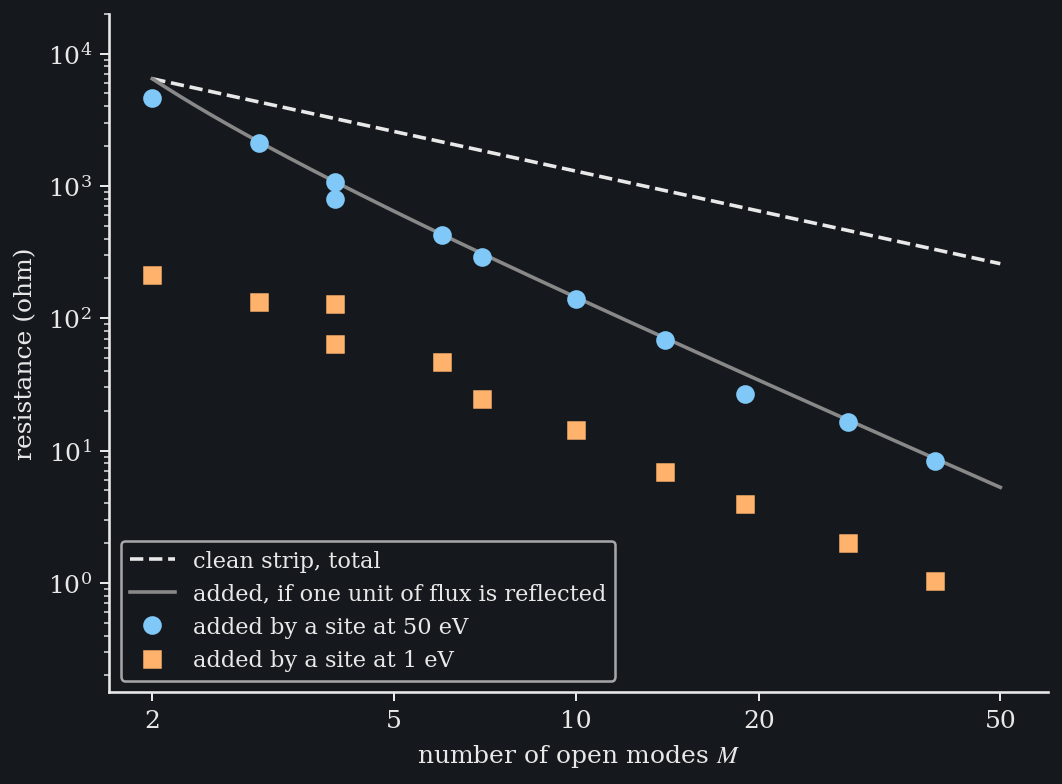

This type of figure plots the resistance that one defect adds to a conductor against the number of channels that carry current. Here the conductor is a model metal strip: a square lattice with hard walls, one orbital per site, and fully coherent transport at a fixed Fermi energy. Making the strip wider opens more transverse modes, $M$. The defect is always a single edge site whose energy is raised by 1 eV or by 50 eV; the second value all but removes the site.

**1. Start with the two lines**

The dashed line is the strip without a defect. Each open mode transmits perfectly, so the resistance is $R_c = R_q/M$, with $R_q = h/2e^2 \approx 12906$ ohm. It doesn't depend on the strip's length.

The grey line rests on one fact about scattering. A single site couples to only one combination of the modes, however many there are, so it can reflect at most one unit of flux. If the reflected flux is $r$, the transmission is $M - r$ and the added resistance is

$$\Delta R = \frac{R_q}{M-r} - \frac{R_q}{M} = \frac{R_q\, r}{M(M-r)} .$$

Setting $r = 1$ gives the grey line, which is a ceiling for any one-site defect.

Now use the vertical gap between the lines. On a logarithmic axis a gap is a ratio, and here the ratio of grey to dashed is $1/(M-1)$. At the left edge the lines meet, so a perfect one-site reflector doubles the resistance of a two-mode strip. Follow them to the right until they are one full decade apart. That is the width at which the worst single site costs 10 %, and the formula tells you which $M$ you should have landed on.

**2. Read the slope**

Between $M = 10$ and $M = 20$ the dashed line falls by a factor of 2, the grey line by slightly more than 4. The reason for the second power is short. For a small change, $\Delta R \approx R_c^2\,|\Delta G|$, where $\Delta G$ is the change in conductance. The conductance lost to the site is capped at one quantum, $1/R_q$, at any width, while $R_c^2$ falls as $1/M^2$. At small $M$ the change isn't small, and the grey line is visibly steeper there.

**3. Turn a point into a reflected flux**

Solving the expression above for $r$ gives a formula that needs only a marker and the dashed line above it:

$$r = \frac{M\,\Delta R}{R_c + \Delta R} .$$

Take the blue circle at $M = 2$. It sits near 4600 ohm, with the dashed line at about 6450 ohm, so $r \approx 2 \times 4600/11050 \approx 0.83$. Even a site at 50 eV doesn't reach the ceiling in this strip.

Next, the orange square at $M = 10$: about 14 ohm against 1290 ohm gives $r \approx 0.11$. Repeat this for the rightmost orange square. You should get nearly the same $r$, although the added resistance has dropped by more than a factor of ten.

So the inverse-square law doesn't require a strong scatterer. It requires an $r$ that stops depending on width. In a wider strip each mode has less weight on the edge site, but there are more modes, and the local density of states there settles towards that of a wide sample's edge. The strength of the defect then sets the height of the series, and the width sets its slope.

**4. Read the scatter as physics**

At $M = 4$ there are two circles and two squares, because strips of five and six sites both have four open modes. The upper marker of each pair belongs to the narrower strip. One mode explains both pairs, in two different ways: it is barely open in the five-site strip and barely closed in the six-site one.

For the weak site, what counts is the open side. A barely open mode travels slowly along the strip and contributes a large density of states at the defect, which lifts the upper square. The strong site has no use for this extra: its upper circle is already at the ceiling.

For the strong site, what counts is the closed side. A barely closed mode carries no current, but it responds strongly at the defect. It helps to cancel the wave on the blocked site, so the open modes need to scatter less, and the lower circle drops below the grey line. The circle that drops between $M = 14$ and $M = 28$ has the same cause.

**5. Use it on a new case**

Let the defect cover $s$ sites. It now couples to at most $s$ combinations of modes, so for $M > s$ the ceiling becomes

$$\Delta R_{\max} = \frac{R_q\, s}{M(M-s)} .$$

For two sites at $M = 10$ this is $12906 \times 2/80 \approx 323$ ohm. Mark that spot on the figure: it lies between the grey and dashed lines, 2.25 times above the grey one. Doubling the number of sites has more than doubled the ceiling.

This also gives you a test. In the two-mode strip, raising two neighbouring sites to 50 eV adds 7006 ohm in the same model. Place that point at $M = 2$ and compare it with the spot where the lines meet. Step 3 gives $r \approx 1.04$, more than any single site can reflect. A marker above the grey line therefore rules out a one-site defect; a marker below it leaves the number of sites open.

The calculation behind this needed under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
